\section*{The Voigt profile, its core and its wings}

\subsection*{Premises and conventions}

A gas of identical atoms of mass $M$ absorbs weak light in one isolated line of rest frequency $\omega_0$. The line profile $V(\Delta)$ is the absorption coefficient as a function of the detuning $\Delta=\omega-\omega_0$, normalised so that $\int V\,d\Delta=1$. All frequencies and widths are angular. Widths and detunings are taken to be small compared with $\omega_0$: prefactors that vary on the scale of $\omega_0$ are given their values at the line centre, and integrals over $\Delta$ run over the whole real axis. Three premises define the broadening.

\begin{enumerate}
\item \emph{Damping.} The profile of an atom at rest is the Fourier transform of its normalised dipole correlation function, and this function is $C(t)=\exp(-i\omega_0t-\gamma|t|)$ with a constant $\gamma>0$.
\item \emph{Motion.} Each atom keeps its velocity while its dipole correlation decays. The velocities follow the Maxwell distribution at temperature $T$, and the Doppler shift is taken to first order in the ratio of the atomic speed to the speed of light $c$.
\item \emph{Independence.} The rate $\gamma$ does not depend on the velocity, and the absorption of the gas is the sum of the absorptions of its atoms.
\end{enumerate}

\subsection*{Step 1. One atom at rest}

\begin{quote}
\textbf{Predict.} The correlation function decays at the rate $\gamma$. Is $\gamma$ the half width or the full width of the resulting line?
\end{quote}

Since $C(-t)$ is the complex conjugate of $C(t)$, the negative times in the Fourier integral contribute the complex conjugate of the positive times. The profile is therefore
\begin{equation}
L(\Delta)=\frac{1}{2\pi}\int_{-\infty}^{\infty}C(t)\,e^{i\omega t}\,dt
=\frac{1}{\pi}\,\mathrm{Re}\int_0^\infty e^{i\Delta t-\gamma t}\,dt .
\label{eq:Ltime}
\end{equation}
The last integral equals $1/(\gamma-i\Delta)$, and its real part gives the Lorentzian
\begin{equation}
L(\Delta)=\frac{1}{\pi}\,\frac{\gamma}{\Delta^2+\gamma^2}.
\label{eq:L}
\end{equation}
Its antiderivative is $\pi^{-1}\arctan(\Delta/\gamma)$, so its area is one. At $\Delta=\pm\gamma$ it has half its peak value $1/(\pi\gamma)$. Thus $\gamma$ is the half width at half maximum.

\subsection*{Step 2. The distribution of Doppler shifts}

Let $v$ be the velocity component of an atom along the direction in which the light travels. By the second premise its probability density is
\begin{equation}
p(v)=\frac{e^{-v^2/u^2}}{\sqrt{\pi}\,u},\qquad u=\sqrt{\frac{2k_BT}{M}},
\label{eq:maxwell}
\end{equation}
where $k_B$ is the Boltzmann constant. In its own frame the atom sees the frequency $\omega(1-v/c)$. To first order in $v/c$, its resonance in the laboratory therefore lies at $\omega_0+s$, with the shift $s=\omega_0v/c$.

\begin{quote}
\textbf{Predict.} Change the variable from $v$ to $s$. Which frequency takes the place of $u$, and how does it depend on the temperature?
\end{quote}

The density $G$ of the shifts obeys $G(s)\,ds=p(v)\,dv$, which gives
\begin{equation}
G(s)=\frac{e^{-s^2/D^2}}{\sqrt{\pi}\,D},\qquad
D=\frac{\omega_0u}{c}=\frac{\omega_0}{c}\sqrt{\frac{2k_BT}{M}} .
\label{eq:G}
\end{equation}
The Doppler width $D$ grows as $\sqrt{T}$. In this convention it is the half width at which $G$ has fallen to $1/e$ of its peak. The half width at half maximum is $D\sqrt{\ln2}$, and the standard deviation is $D/\sqrt2$.

\subsection*{Step 3. Combining the two mechanisms}

\begin{quote}
\textbf{Predict.} Is the profile of the gas the sum, the product or the convolution of $L$ and $G$? How many parameters remain in its shape when frequencies are measured in units of $D$?
\end{quote}

The atoms with shifts between $s$ and $s+ds$ make up the fraction $G(s)\,ds$ of the gas. By the third premise each of them absorbs with the same Lorentzian, displaced to $L(\Delta-s)$, and their contributions add. The result is the convolution
\begin{equation}
V(\Delta)=\int_{-\infty}^{\infty}G(s)\,L(\Delta-s)\,ds ,
\label{eq:conv}
\end{equation}
called the Voigt profile. The integrand is positive, so the integrations over $\Delta$ and $s$ may be interchanged, and the unit areas of $L$ and $G$ give $V$ unit area. Introduce the dimensionless variables
\begin{equation}
x=\frac{\Delta}{D},\qquad y=\frac{s}{D},\qquad a=\frac{\gamma}{D}.
\label{eq:scaled}
\end{equation}
Then $G\,ds=e^{-y^2}dy/\sqrt{\pi}$ and $L=a/\{\pi D[(x-y)^2+a^2]\}$, so that
\begin{equation}
V=\frac{H(a,x)}{\sqrt{\pi}\,D},\qquad
H(a,x)=\frac{a}{\pi}\int_{-\infty}^{\infty}\frac{e^{-y^2}\,dy}{(x-y)^2+a^2}.
\label{eq:H}
\end{equation}
One shape parameter remains, the damping parameter $a$: the Lorentz half width at half maximum divided by the Doppler $1/e$ half width. The unit area of $V$ translates into $\int H\,dx=\sqrt{\pi}$.

\subsection*{Step 4. The profile as an integral over time}

\begin{quote}
\textbf{Predict.} Insert the time integral \eqref{eq:Ltime} into the convolution. What factor does the average over velocities attach to $e^{-\gamma t}$?
\end{quote}

Replacing $\Delta$ by $\Delta-s$ in \eqref{eq:Ltime} multiplies the integrand by $e^{-ist}$. The modulus of the combined integrand, $G(s)e^{-\gamma t}$, is integrable, so Fubini's theorem allows the integral over $s$ to be done first. That integral is
\begin{equation}
g(t)=\int_{-\infty}^{\infty}G(s)\,e^{-ist}\,ds .
\end{equation}
To evaluate it, differentiate under the integral sign, use $sG(s)=-\tfrac12D^2G'(s)$, and integrate by parts:
\begin{equation}
g'(t)=\frac{iD^2}{2}\int_{-\infty}^{\infty}G'(s)\,e^{-ist}\,ds=-\frac{D^2t}{2}\,g(t).
\end{equation}
With $g(0)=1$ the solution is $g(t)=e^{-D^2t^2/4}$. The spread of Doppler shifts thus multiplies the exponential decay by a Gaussian decay:
\begin{equation}
V(\Delta)=\frac{1}{\pi}\,\mathrm{Re}\int_0^\infty e^{i\Delta t-\gamma t-D^2t^2/4}\,dt .
\end{equation}
With the scaled time $\tau=Dt$ and with $H=\sqrt{\pi}\,DV$, this becomes
\begin{equation}
H(a,x)=\frac{1}{\sqrt{\pi}}\int_0^\infty e^{-a\tau-\tau^2/4}\cos(x\tau)\,d\tau .
\label{eq:Htime}
\end{equation}
The cosine is even and does not exceed one, so $H$ is even in $x$ and has its maximum at $x=0$. From here on we take $x\ge0$. Equation \eqref{eq:Htime} also defines $H$ at $a=0$.

\subsection*{Step 5. The closed form}

\begin{quote}
\textbf{Predict.} Write the cosine as the real part of $e^{ix\tau}$. In which single complex combination do $x$ and $a$ now appear, and what does completing the square produce?
\end{quote}

Because $ix\tau-a\tau=i(x+ia)\tau$, the combination is $z=x+ia$. The exponent can be written as
\begin{equation}
iz\tau-\frac{\tau^2}{4}=-z^2-\left(\frac{\tau}{2}-iz\right)^2 .
\end{equation}
Substitute $q=\tau/2-iz$, with $d\tau=2\,dq$. The path in $q$ is a horizontal ray that starts at $-iz$ and runs to the right. The function $e^{-q^2}$ is entire and vanishes at the right end of any horizontal strip. By Cauchy's theorem the ray therefore gives the same integral as a path that ends along the positive real axis, and such a path defines the complementary error function,
\begin{equation}
\mathrm{erfc}(\zeta)=\frac{2}{\sqrt{\pi}}\int_\zeta^\infty e^{-q^2}\,dq
=1-\frac{2}{\sqrt{\pi}}\int_0^\zeta e^{-q^2}\,dq .
\label{eq:erfc}
\end{equation}
It follows that
\begin{equation}
\frac{1}{\sqrt{\pi}}\int_0^\infty e^{iz\tau-\tau^2/4}\,d\tau
=e^{-z^2}\,\mathrm{erfc}(-iz)\equiv w(z),
\label{eq:w}
\end{equation}
where $w$ is the Faddeeva function. The real part of the left side is \eqref{eq:Htime}. Hence $H(a,x)=\mathrm{Re}\,w(x+ia)$, and
\begin{equation}
\boxed{V(\Delta)=\frac{\mathrm{Re}\,w(x+ia)}{\sqrt{\pi}\,D}},\qquad
x=\frac{\Delta}{D},\quad a=\frac{\gamma}{D}.
\label{eq:voigt}
\end{equation}
Under the three premises this holds for every $a>0$.

\subsection*{Step 6. The line centre}

\begin{quote}
\textbf{Predict.} Does damping raise or lower the peak at fixed $D$? For small $a$, is the change of first or of second order in $a$?
\end{quote}

At $x=0$ the argument is $z=ia$, so $-z^2=a^2$ and $-iz=a$. Both factors in \eqref{eq:w} are then real, and
\begin{equation}
\boxed{H(a,0)=e^{a^2}\,\mathrm{erfc}(a)} .
\label{eq:centre}
\end{equation}
At $x=0$ the integrand of \eqref{eq:Htime} decreases with $a$ for every $\tau>0$, so damping lowers the peak. For small $a$, multiply $e^{a^2}=1+a^2+O(a^4)$ by $\mathrm{erfc}(a)=1-2a/\sqrt{\pi}+O(a^3)$, which follows from \eqref{eq:erfc}:
\begin{equation}
H(a,0)=1-\frac{2a}{\sqrt{\pi}}+a^2+O(a^3).
\label{eq:centresmall}
\end{equation}
The change is of first order. For large $a$, substitute $\sigma=a\tau$ in \eqref{eq:Htime} and use dominated convergence:
\begin{equation}
\sqrt{\pi}\,a\,H(a,0)=\int_0^\infty e^{-\sigma-\sigma^2/(4a^2)}\,d\sigma\longrightarrow1
\qquad(a\to\infty).
\end{equation}
In this limit $V(0)$ approaches $1/(\pi aD)=1/(\pi\gamma)$, the peak of the Lorentzian \eqref{eq:L}.

\subsection*{Step 7. The far wing}

\begin{quote}
\textbf{Predict.} At large $x$ the cosine in \eqref{eq:Htime} oscillates rapidly. Which power of $x$ survives the cancellation, and does its coefficient in $V$ contain the temperature?
\end{quote}

Let $f(\tau)$ be a smooth function that, together with all its derivatives, decays faster than any power of $\tau$. Integrate $f\cos(x\tau)$ by parts twice. The first boundary term contains $\sin(x\tau)$ and vanishes at both ends, while the second leaves a contribution from $\tau=0$:
\begin{equation}
\int_0^\infty f\cos(x\tau)\,d\tau=-\frac{f'(0)}{x^2}-\frac{1}{x^2}\int_0^\infty f''\cos(x\tau)\,d\tau .
\end{equation}
The remaining integral has the same form as the original one. Applying the rule twice more gives
\begin{equation}
\int_0^\infty f\cos(x\tau)\,d\tau=-\frac{f'(0)}{x^2}+\frac{f'''(0)}{x^4}+\rho,
\qquad |\rho|\le\frac{K}{x^6},
\label{eq:parts}
\end{equation}
where $K=|f^{(5)}(0)|+\int_0^\infty|f^{(6)}|\,d\tau$ does not depend on $x$. The wing is thus set by the odd derivatives of $f$ at zero time. For the Voigt profile,
\begin{equation}
f=e^{-a\tau-\tau^2/4}
=1-a\tau+\left(\frac{a^2}{2}-\frac14\right)\tau^2+\left(\frac{a}{4}-\frac{a^3}{6}\right)\tau^3+\dots,
\end{equation}
so $f'(0)=-a$ and $f'''(0)=\tfrac32a-a^3$. At fixed $a>0$ and for $x\to\infty$, therefore,
\begin{equation}
H(a,x)=\frac{a}{\sqrt{\pi}\,x^2}\left[1+\frac{\tfrac32-a^2}{x^2}+O(x^{-4})\right].
\label{eq:wingseries}
\end{equation}
The leading term is the wing law,
\begin{equation}
\boxed{H(a,x)\simeq\frac{a}{\sqrt{\pi}\,x^2}},\qquad
V(\Delta)\simeq\frac{\gamma}{\pi\Delta^2}.
\label{eq:wing}
\end{equation}
The Doppler width has cancelled from $V$. At given $\gamma$ the leading term of the wing is independent of the temperature and coincides with the wing of the Lorentzian \eqref{eq:L}.

\subsection*{Step 8. Core and wing together at small damping}

The Gaussian $e^{-x^2}$ falls faster than any power of $x$, so it is contained in the remainder of \eqref{eq:wingseries}. To compare it with the wing we expand in $a$ at fixed $x$.

\begin{quote}
\textbf{Predict.} Expand $e^{-a\tau}$ in \eqref{eq:Htime}. Which order in $a$ gives the Gaussian core, and which gives the wing?
\end{quote}

For $a\tau\ge0$, Taylor's theorem gives $0\le e^{-a\tau}-1+a\tau\le a^2\tau^2/2$. Inserting this in \eqref{eq:Htime} yields
\begin{equation}
H(a,x)=H(0,x)+aH_1(x)+R,\qquad
H_1(x)=-\frac{1}{\sqrt{\pi}}\int_0^\infty\tau e^{-\tau^2/4}\cos(x\tau)\,d\tau ,
\label{eq:H1def}
\end{equation}
with a remainder that obeys, for every $x$,
\begin{equation}
|R|\le\frac{a^2}{2\sqrt{\pi}}\int_0^\infty\tau^2e^{-\tau^2/4}\,d\tau=a^2 .
\label{eq:bound}
\end{equation}
Both $H(0,x)$ and $H_1$ follow from $w$ on the real axis. Setting $\zeta=-ix$ in \eqref{eq:erfc} and integrating along the imaginary axis gives
\begin{equation}
w(x)=e^{-x^2}+\frac{2i}{\sqrt{\pi}}F(x),\qquad
F(x)=e^{-x^2}\int_0^xe^{y^2}\,dy ,
\end{equation}
where $F$ is Dawson's integral. The real part shows that $H(0,x)=e^{-x^2}$, the Doppler core. By \eqref{eq:w} the imaginary part is $\pi^{-1/2}\int_0^\infty e^{-\tau^2/4}\sin(x\tau)\,d\tau$, whose derivative with respect to $x$ is $-H_1$. The definition of $F$ gives $F'=1-2xF$, and so
\begin{equation}
H(a,x)=e^{-x^2}+\frac{2a}{\sqrt{\pi}}\,[2xF(x)-1]+R .
\label{eq:firstorder}
\end{equation}
At $x=0$ the term of first order is $-2a/\sqrt{\pi}$, in agreement with \eqref{eq:centresmall}. For large $x$, apply \eqref{eq:parts} to $f=-\tau e^{-\tau^2/4}$, which has $f'(0)=-1$ and $f'''(0)=\tfrac32$:
\begin{equation}
H_1(x)=\frac{1}{\sqrt{\pi}\,x^2}\left[1+\frac{3}{2x^2}+O(x^{-4})\right].
\label{eq:H1wing}
\end{equation}
The same term of first order that lowers the centre thus supplies the wing. Keeping its leading part gives
\begin{equation}
H(a,x)\simeq e^{-x^2}+\frac{a}{\sqrt{\pi}\,x^2}\qquad(a\ll1,\;x^2\gg1).
\label{eq:twoterm}
\end{equation}

Two bounds establish this range. By \eqref{eq:bound}, the ratio of $|R|$ to the wing term is at most $\sqrt{\pi}\,ax^2$, which is small for $x^2\ll1/a$. For the function $f$ of Step 7, the constant $K$ is continuous in $a$ and hence bounded for $0\le a\le1$. The remainder in \eqref{eq:parts}, relative to the wing term, is at most $K/(ax^4)$, which is small for $x^2\gg a^{-1/2}$; there the Gaussian is also small compared with the wing term. For $a\ll1$ the two intervals overlap, and together they cover all $x^2\gg1$.

\subsection*{Step 9. Where the core ends}

Define the edge of the core, $x_c$, as the point where the two terms of \eqref{eq:twoterm} are equal:
\begin{equation}
\boxed{e^{-x_c^2}=\frac{a}{\sqrt{\pi}\,x_c^2}} .
\label{eq:edge}
\end{equation}

\begin{quote}
\textbf{Predict.} How many positive solutions does this equation have for small $a$? Does the edge move outward as a power of $1/a$, or more slowly?
\end{quote}

With $\xi=x_c^2$ the condition reads $\xi e^{-\xi}=a/\sqrt{\pi}$. The left side rises from zero to its maximum $1/e$ at $\xi=1$ and then falls back to zero. For $a<\sqrt{\pi}/e=0.652$ there are consequently two solutions, one on each side of $\xi=1$. The smaller lies outside the range $x^2\gg1$ of \eqref{eq:twoterm} and is discarded. The edge is the larger solution. Beyond it $x^2e^{-x^2}$ keeps decreasing, so the wing term exceeds the Gaussian for all $x>x_c$.

Taking logarithms gives
\begin{equation}
\xi=\Lambda+\ln\xi,\qquad \Lambda=\ln\frac{\sqrt{\pi}}{a}>1 .
\label{eq:log}
\end{equation}
For $\xi>1$ we have $0<\ln\xi<\xi/2$, and hence $\Lambda<\xi<2\Lambda$. The solution can be found by the iteration
\begin{equation}
\xi_0=\Lambda,\qquad \xi_{n+1}=\Lambda+\ln\xi_n .
\label{eq:iter}
\end{equation}
The right side increases with $\xi_n$, the starting value lies below the solution, and $\xi_1>\xi_0$. The sequence therefore increases, stays below the solution, and converges to it. Its first step gives
\begin{equation}
x_c\simeq\sqrt{\Lambda+\ln\Lambda}\qquad(a\to0).
\end{equation}
The edge thus moves outward as the square root of a logarithm of $1/a$. As $a\to0$, the relative correction $3/(2x_c^2)$ in \eqref{eq:H1wing} tends to zero, and so does the bound $\sqrt{\pi}\,ax_c^2<2\sqrt{\pi}\,a\Lambda$. The edge therefore lies inside the range of \eqref{eq:twoterm}, and $H(a,x_c)/e^{-x_c^2}$ tends to $2$.

At fixed $\gamma$, the parameter $a$ is proportional to $T^{-1/2}$, so $d\Lambda/d\ln T=\tfrac12$. Differentiating \eqref{eq:log} gives $(1-1/\xi)\,d\xi=d\Lambda$, and with $d\xi=2\xi\,d\ln x_c$ we obtain
\begin{equation}
\frac{d\ln x_c}{d\ln T}=\frac{1}{4(x_c^2-1)} .
\label{eq:slope}
\end{equation}

\subsection*{Illustration: interstellar Lyman alpha}

Consider a model interstellar cloud of atomic hydrogen at $T=100$~K. We assume purely thermal motion and damping by spontaneous emission alone. The atom is modelled as a nonrelativistic, spinless electron bound to a point proton, so that Lyman alpha, $1s\to2p$, is a single line. All numbers below belong to this model.

The atomic mass is taken as $M=m_p+m_e$, and the reduced mass is $\mu=m_em_p/M$. With the fine-structure constant $\alpha$, the Bohr energies are $-\alpha^2\mu c^2/(2n^2)$ and the Bohr radius is $b=\hbar/(\alpha\mu c)$. The levels $n=1$ and $n=2$ give
\begin{equation}
\omega_0=\frac{3}{8}\,\frac{\alpha^2\mu c^2}{\hbar}.
\end{equation}
With $r$ in units of $b$, the normalised wave functions are $e^{-r}/\sqrt{\pi}$ for $1s$ and $re^{-r/2}\cos\theta/(4\sqrt{2\pi})$ for $2p$ with $m=0$. By symmetry about the polar axis, the matrix element of the position vector between them points along that axis. Its length is
\begin{equation}
\ell=\frac{b}{4\sqrt2\,\pi}\cdot\frac{4\pi}{3}\int_0^\infty r^4e^{-3r/2}\,dr=\frac{2^7\sqrt2}{3^5}\,b .
\end{equation}
The electric-dipole law of spontaneous emission then gives the decay rate of the $2p$ population, which by rotational invariance is the same for all three sublevels:
\begin{equation}
\Gamma=\frac{4\alpha\omega_0^3\ell^2}{3c^2}=\left(\frac23\right)^8\frac{\alpha^5\mu c^2}{\hbar}.
\end{equation}

\begin{quote}
\textbf{Predict.} Should $\Gamma$ or $\Gamma/2$ be inserted for $\gamma$?
\end{quote}

The population of the upper state decays as $e^{-\Gamma t}$, so its amplitude decays as $e^{-\Gamma t/2}$. The dipole correlation is linear in this amplitude, and the ground state does not decay. Hence $\gamma=\Gamma/2$ and $a=\Gamma/(2D)$.

The model gives $\omega_0=1.55 \times 10^{16}\,\mathrm{s^{-1}}$, a wavelength $\lambda_0=2\pi c/\omega_0=121.6$~nm, and $\Gamma=6.26 \times 10^{8}\,\mathrm{s^{-1}}$. The thermal speed is $u=1.28$~km/s, so $D=6.64 \times 10^{10}\,\mathrm{s^{-1}}$ and
\begin{equation}
a=0.00472,\qquad \Lambda=5.93.
\end{equation}
By \eqref{eq:centre} the centre value is $H(a,0)=0.9947$, which is lower than the undamped peak by $0.53$ percent.

\begin{quote}
\textbf{Predict.} Estimate $x_c$ from $\Lambda$. Which term of \eqref{eq:twoterm} is the larger at $x=2$, and which at $x=4$?
\end{quote}

The iteration \eqref{eq:iter} gives $\sqrt{\xi_0}=2.43$, $\sqrt{\xi_1}=2.78$ and $\sqrt{\xi_2}=2.82$, and its limit is $x_c=2.83$. The point $x=2$ thus lies in the core and $x=4$ in the wing. The table compares the two terms with the full function $H=\mathrm{Re}\,w(x+ia)$.

\begin{center}
\begin{tabular}{cccc}
\hline
$x$ & $e^{-x^2}$ & $a/(\sqrt{\pi}\,x^2)$ & $H(a,x)$ \\
\hline
$0$ & $1$ & not defined & $0.995$ \\
$1$ & $0.368$ & $0.00266$ & $0.368$ \\
$2$ & $0.0183$ & $6.66 \times 10^{-4}$ & $0.0194$ \\
$x_c$ & $3.32 \times 10^{-4}$ & $3.32 \times 10^{-4}$ & $7.66 \times 10^{-4}$ \\
$4$ & $1.13 \times 10^{-7}$ & $1.66 \times 10^{-4}$ & $1.85 \times 10^{-4}$ \\
$10$ & $3.72 \times 10^{-44}$ & $2.66 \times 10^{-5}$ & $2.70 \times 10^{-5}$ \\
\hline
\end{tabular}
\end{center}

At the edge the full function is $2.30$ times the Gaussian, compared with the limit $2$ for $a\to0$. The first-order formula \eqref{eq:firstorder}, which keeps the whole of $H_1$, gives the ratio $2.30$. At $x=10$ the ratio of $H$ to the wing law is $1.0154$, and the first two terms in the bracket of \eqref{eq:wingseries} give $1.0150$.

By \eqref{eq:slope}, the scaled edge responds to the temperature with $d\ln x_c/d\ln T=0.0357$. In this cloud the Doppler core ends at a velocity offset $x_cu=3.64$~km/s on either side of the line centre. To first order in $u/c$ this is a wavelength offset $\lambda_0x_cu/c=1.47$~pm, beyond which the damping wing exceeds the Gaussian.

The plot below shows the full function $H(a,x)$ and the two terms of \eqref{eq:twoterm} on a logarithmic scale, for this cloud at $T=100$~K with $a=0.00472$. The profile follows the Gaussian through the core and bends away from it near $x_c=2.83$, where the two terms cross and $H$ has fallen to $7.66 \times 10^{-4}$. Beyond the edge the Gaussian drops steeply, while $H$ approaches the wing law from above.

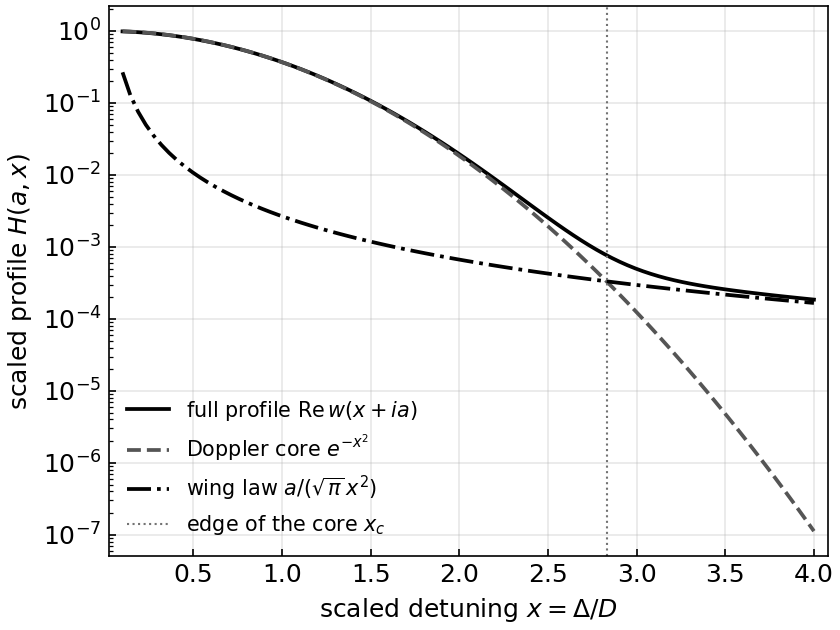

